\noindent Dear colleague,

\medskip
\noindent With the static magnetic field along the $[100]$ normal of your $(100)$ SiGe interface, the Ge-type dangling bonds on all $\langle 111\rangle$ axes resonate at the same field. Their common $g$ value is
\begin{equation}
g_{100}=\sqrt{\frac{g_\parallel^2+2g_\perp^2}{3}} ,
\label{result}
\end{equation}
where $g_\parallel$ and $g_\perp$ are the principal values along and across the bond. The derivation below also gives the field directions that share this property, the condition under which the merged line counts all orientations with equal weight, and the splitting that a tilted sample produces.

\paragraph{Premises.} By a P$_{b0}$-type centre I mean a dangling bond with the following three properties.

First, it carries one spin $S=1/2$ that interacts with the magnetic field alone. Hyperfine terms and couplings between centres are set to zero. With a dimensionless spin operator $\mathbf S$ and a positive Bohr magneton $\mu_B$, the Hamiltonian in a field $\mathbf B$ is
\begin{equation}
H=\mu_B\,\mathbf B\cdot\mathbf g\,\mathbf S .
\label{ham}
\end{equation}

Second, the tensor $\mathbf g$ is symmetric and axial about the unit vector $\mathbf u$ along the bond. Its principal values $g_\parallel$ and $g_\perp$ are positive, and all centres share them.

Third, $\mathbf u$ is one of the $\langle 111\rangle$ directions of a cubic lattice. The numbers of centres on the different axes are left arbitrary.

I use Cartesian axes $x$, $y$, $z$ along $[100]$, $[010]$, $[001]$, so that $x$ is the interface normal. The second premise fixes the tensor as
\begin{equation}
\mathbf g=g_\perp\mathbf 1+(g_\parallel-g_\perp)\,\mathbf u\mathbf u^{T} .
\label{tensor}
\end{equation}
Acting on $\mathbf u$, this expression gives $g_\parallel\mathbf u$. Acting on a vector perpendicular to $\mathbf u$, it gives $g_\perp$ times that vector. These are the required principal values. The tensor is unchanged when $\mathbf u$ is replaced by $-\mathbf u$, so the eight $\langle 111\rangle$ directions produce four distinct tensors, one for each axis.

\paragraph{The splitting of one centre.} Write $\mathbf B=B\mathbf n$ with a unit vector $\mathbf n$, and define $\mathbf w=\mathbf g\,\mathbf n$. Because $\mathbf g$ is symmetric, the Hamiltonian becomes
\begin{equation}
H=\mu_B B\,\mathbf w\cdot\mathbf S .
\end{equation}
The components of a spin $1/2$ obey $S_iS_j+S_jS_i=\delta_{ij}/2$. Symmetrising the double sum in the square of $\mathbf w\cdot\mathbf S$ therefore gives
\begin{equation}
(\mathbf w\cdot\mathbf S)^2=\frac12\sum_{i,j}w_iw_j\,(S_iS_j+S_jS_i)=\frac{|\mathbf w|^2}{4}\,\mathbf 1 .
\label{square}
\end{equation}
Each eigenvalue of $\mathbf w\cdot\mathbf S$ is thus $+|\mathbf w|/2$ or $-|\mathbf w|/2$. The trace of $\mathbf w\cdot\mathbf S$ vanishes, so each sign occurs once. The two levels are separated by $\mu_BB|\mathbf w|$, and a microwave quantum of frequency $\nu$ bridges them when
\begin{equation}
h\nu=\mu_B B\,g(\mathbf n),\qquad g(\mathbf n)=|\mathbf g\,\mathbf n| .
\label{resonance}
\end{equation}
This defines the $g$ value of a line for a given field direction.

\paragraph{The angular dependence.} Let $\mathbf P=\mathbf u\mathbf u^{T}$. Since $\mathbf u$ has unit length, $\mathbf P^2=\mathbf P$, and $\mathbf P(\mathbf 1-\mathbf P)=0$. Equation (\ref{tensor}) reads $\mathbf g=g_\parallel\mathbf P+g_\perp(\mathbf 1-\mathbf P)$. On squaring it, the cross terms vanish:
\begin{equation}
\mathbf g^2=g_\parallel^2\,\mathbf P+g_\perp^2(\mathbf 1-\mathbf P) .
\end{equation}
The square of the $g$ value is $g(\mathbf n)^2=\mathbf n\cdot\mathbf g^2\mathbf n$, and $\mathbf n\cdot\mathbf P\mathbf n=(\mathbf n\cdot\mathbf u)^2$. Hence
\begin{equation}
g(\mathbf n)^2=g_\perp^2+D\,(\mathbf n\cdot\mathbf u)^2,\qquad D=g_\parallel^2-g_\perp^2 .
\label{angular}
\end{equation}
The orientation of a centre enters through the squared cosine between field and bond, so the two opposite senses of a bond axis are equivalent.

\paragraph{The field along the normal.} One representative of each of the four axes is
\begin{equation}
\begin{array}{ll}
\mathbf u_1=(1,1,1)/\sqrt3, & \mathbf u_2=(1,-1,-1)/\sqrt3,\\[2pt]
\mathbf u_3=(-1,1,-1)/\sqrt3, & \mathbf u_4=(-1,-1,1)/\sqrt3 .
\end{array}
\label{axes}
\end{equation}
For $\mathbf n=(1,0,0)$ the scalar products are $+1/\sqrt3$ for the first two and $-1/\sqrt3$ for the last two. The corresponding angles are 54.74 degrees and its supplement. The squared cosine is $1/3$ in all four cases, and (\ref{angular}) becomes
\begin{equation}
g_{100}^2=g_\perp^2+\frac{g_\parallel^2-g_\perp^2}{3}=\frac{g_\parallel^2+2g_\perp^2}{3} .
\end{equation}
Its positive root is (\ref{result}). The numbers of centres on the four axes have not entered. Within the premises, a transfer of centres from one axis to another during electrical stress leaves the line where it was.

The common value is a root mean square of the principal values, with weight one for $g_\parallel$ and two for $g_\perp$. It differs from the arithmetic mean $\bar g=(g_\parallel+2g_\perp)/3$ by an amount that follows from
\begin{equation}
g_{100}^2-\bar g^{\,2}=\frac{2}{9}\,(g_\parallel-g_\perp)^2 .
\label{meandiff}
\end{equation}
The right-hand side is positive unless the tensor is isotropic, so $g_{100}$ lies above $\bar g$ for every anisotropic centre.

\paragraph{Which field directions merge the lines.} For a general direction $\mathbf n=(n_x,n_y,n_z)$, set $p=n_yn_z$, $q=n_zn_x$ and $r=n_xn_y$. Squaring the scalar products with the axes (\ref{axes}), and using $n_x^2+n_y^2+n_z^2=1$, gives
\begin{equation}
\begin{array}{l}
3(\mathbf n\cdot\mathbf u_1)^2=1+2(p+q+r),\\[2pt]
3(\mathbf n\cdot\mathbf u_2)^2=1+2(p-q-r),\\[2pt]
3(\mathbf n\cdot\mathbf u_3)^2=1+2(-p+q-r),\\[2pt]
3(\mathbf n\cdot\mathbf u_4)^2=1+2(-p-q+r) .
\end{array}
\label{general}
\end{equation}
Suppose $D\neq0$ and all four lines coincide. Equality of the first line with the second requires $q+r=0$. Equality with the third requires $p+r=0$, and equality with the fourth requires $p+q=0$. The three conditions together give $p=q=r=0$. At least two components of $\mathbf n$ then vanish, and the field lies along a cube axis. Conversely, on each cube axis $p=q=r=0$, and all lines coincide. For an anisotropic centre with all four axes occupied, complete merging therefore identifies the cube axes $[100]$, $[010]$ and $[001]$, of which the first is your interface normal.

The terms in $p$, $q$ and $r$ cancel in the sum of the four rows of (\ref{general}). This yields a sum rule for any field direction:
\begin{equation}
\frac14\sum_{k=1}^{4}g_k(\mathbf n)^2=\frac{g_\parallel^2+2g_\perp^2}{3}=g_{100}^2 .
\label{sumrule}
\end{equation}
The average gives each axis the same weight, whatever its population. If you resolve and assign the lines of all four axes at an oblique field, their mean squared $g$ value must reproduce the squared $g$ value measured along the normal.

\paragraph{The weight of each orientation.} A merged line is useful for counting defects if each centre contributes equally. Let a weak microwave field oscillate along a unit vector $\mathbf m$ perpendicular to $\mathbf n$, and define $\mathbf w'=\mathbf g\,\mathbf m$. The perturbation is proportional to $\mathbf w'\cdot\mathbf S$. The part of $\mathbf w'$ along $\mathbf w$ is diagonal in the two levels and drives no transition. Let $v$ be the length of the part perpendicular to $\mathbf w$. With the spin quantised along $\mathbf w$, that part acts as $v$ times a transverse spin component, whose matrix element between the levels has magnitude $1/2$. By Fermi's golden rule the transition rate is proportional to
\begin{equation}
v^2=|\mathbf w'|^2-\frac{(\mathbf w\cdot\mathbf w')^2}{|\mathbf w|^2} .
\label{rate}
\end{equation}
Because $\mathbf m$ and $\mathbf n$ are perpendicular, $\mathbf w\cdot\mathbf w'=\mathbf n\cdot\mathbf g^2\mathbf m=D(\mathbf n\cdot\mathbf u)(\mathbf m\cdot\mathbf u)$.

Take $\mathbf n$ along $[100]$ and $\mathbf m$ along $[010]$. Both squared cosines equal $1/3$ for every axis, so $|\mathbf w|^2=|\mathbf w'|^2=g_{100}^2$ and $(\mathbf w\cdot\mathbf w')^2=D^2/9$. Moreover $g_{100}^2-D/3=g_\perp^2$ and $g_{100}^2+D/3=(2g_\parallel^2+g_\perp^2)/3$. Equation (\ref{rate}) becomes
\begin{equation}
v_{010}^2=\frac{g_{100}^4-D^2/9}{g_{100}^2}
=\frac{g_\perp^2\,(2g_\parallel^2+g_\perp^2)}{g_\parallel^2+2g_\perp^2} .
\label{equalweight}
\end{equation}
This is the same for all four axes. Assume also that the spins are in thermal equilibrium at one temperature and share one line shape. The common splitting then gives them the same population difference. The integrated absorption is proportional to the total number of centres, and redistribution among the axes leaves it unchanged.

The choice of $\mathbf m$ matters. For $\mathbf m$ along $[011]$, $(\mathbf m\cdot\mathbf u)^2$ is $2/3$ for $\mathbf u_1$ and $\mathbf u_2$, and zero for $\mathbf u_3$ and $\mathbf u_4$. The same formula gives
\begin{equation}
v_{011}^2=\frac{g_\parallel^2g_\perp^2}{g_{100}^2}\quad(\mathbf u_1,\mathbf u_2),
\qquad
v_{011}^2=g_\perp^2\quad(\mathbf u_3,\mathbf u_4) .
\label{unequal}
\end{equation}
These rates differ when $D\neq0$, although the resonance fields still agree. To count centres without a correction for orientation, place the microwave field along an in-plane cube axis.

\paragraph{Two relaxed premises.} Suppose that a strained layer turns the bond axes to $(\eta,\pm1,\pm1)/\sqrt{\eta^2+2}$, with one positive number $\eta$ for all of them, while the tensors stay axial with unchanged principal values. The squared cosine with the normal is then $\eta^2/(\eta^2+2)$ for every axis, and (\ref{angular}) gives
\begin{equation}
g_{100}(\eta)^2=\frac{\eta^2g_\parallel^2+2g_\perp^2}{\eta^2+2} .
\label{strain}
\end{equation}
The lines still merge, at a $g$ value that returns to (\ref{result}) for $\eta=1$.

Next, suppose that the tensor of one centre is a symmetric matrix $\mathbf g_0$ without axial symmetry, and that the other three orientations follow from it by quarter turns $\mathbf R$ about the normal. Their tensors are $\mathbf R\mathbf g_0\mathbf R^{T}$. A turn about $\mathbf n$ leaves $\mathbf n$ fixed and preserves lengths, so
\begin{equation}
|\mathbf R\mathbf g_0\mathbf R^{T}\mathbf n|=|\mathbf R\mathbf g_0\mathbf n|=|\mathbf g_0\mathbf n| .
\end{equation}
The coincidence along the normal survives here too, with $|\mathbf g_0\mathbf n|$ in place of (\ref{result}). A single line along the normal is therefore no proof of axial symmetry.

\paragraph{A tilted sample.} Return to the original premises and tilt the field by an angle $\delta$ from $[100]$ towards $[011]$:
\begin{equation}
\mathbf n=\left(\cos\delta,\ \frac{\sin\delta}{\sqrt2},\ \frac{\sin\delta}{\sqrt2}\right) .
\end{equation}
The scalar products with $\mathbf u_1$ and $\mathbf u_2$ are $(\cos\delta\pm\sqrt2\sin\delta)/\sqrt3$, with the upper sign for $\mathbf u_1$. Those with $\mathbf u_3$ and $\mathbf u_4$ are both $-\cos\delta/\sqrt3$. The single line becomes three, with
\begin{equation}
g_\pm^2=g_\perp^2+\frac{D}{3}(\cos\delta\pm\sqrt2\sin\delta)^2,
\qquad
g_0^2=g_\perp^2+\frac{D}{3}\cos^2\delta .
\label{tilt}
\end{equation}
At fixed frequency the resonance fields are $B_\pm=h\nu/(\mu_Bg_\pm)$. To first order in $\delta$, the squared bracket is $1\pm2\sqrt2\,\delta$, and $g_\pm^2=g_{100}^2\pm(2\sqrt2/3)D\delta$. Expanding the inverse square root gives
\begin{equation}
B_+-B_-=\frac{2\sqrt2}{3}\,\frac{g_\perp^2-g_\parallel^2}{g_{100}^2}\,B_{100}\,\delta+O(\delta^2),
\qquad B_{100}=\frac{h\nu}{\mu_Bg_{100}} .
\label{split}
\end{equation}
The separation of the outer lines is linear in the tilt, whereas $g_0$ changes in second order. You can align the sample by rotating it until the outer lines meet the middle one.

\paragraph{Numerical illustration.} Take a model of the Ge-type centre at the $(100)$ SiGe interface with assumed principal values $g_\parallel=$ 2.00 and $g_\perp=$ 2.02, and a spectrometer frequency of 9.5 GHz. The numbers that follow belong to this model.

For the field along the normal, (\ref{result}) gives $g_{100}=$ 2.013355, while the arithmetic mean is $\bar g=$ 2.013333. The order agrees with (\ref{meandiff}). The resonance condition (\ref{resonance}) places the merged line at $B_{100}=$ 337.126 mT.

Now tilt the field by 0.02 rad towards $[011]$. Equation (\ref{tilt}) gives $g_+=$ 2.012976, $g_-=$ 2.013729 and $g_0=$ 2.013358. The outer lines move to $B_+=$ 337.189 mT and $B_-=$ 337.063 mT, a separation of 0.126 mT. Bringing the field back to the normal closes this separation and restores the single line at $g_{100}$.

The resonance fields of the three lines are plotted against the tilt $\delta$, with $g_\parallel=$ 2.00, $g_\perp=$ 2.02 and a frequency of 9.5 GHz held fixed; negative $\delta$ means a tilt away from $[011]$. The outer lines cross at $\delta=0$ and exchange their order there, while the middle line, shared by $\mathbf u_3$ and $\mathbf u_4$, passes through the same point with zero slope.

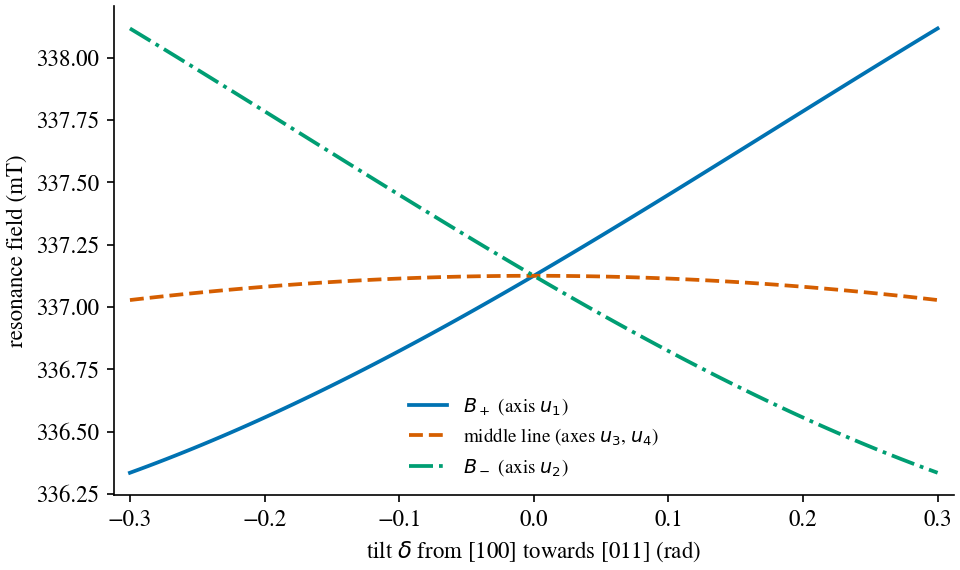

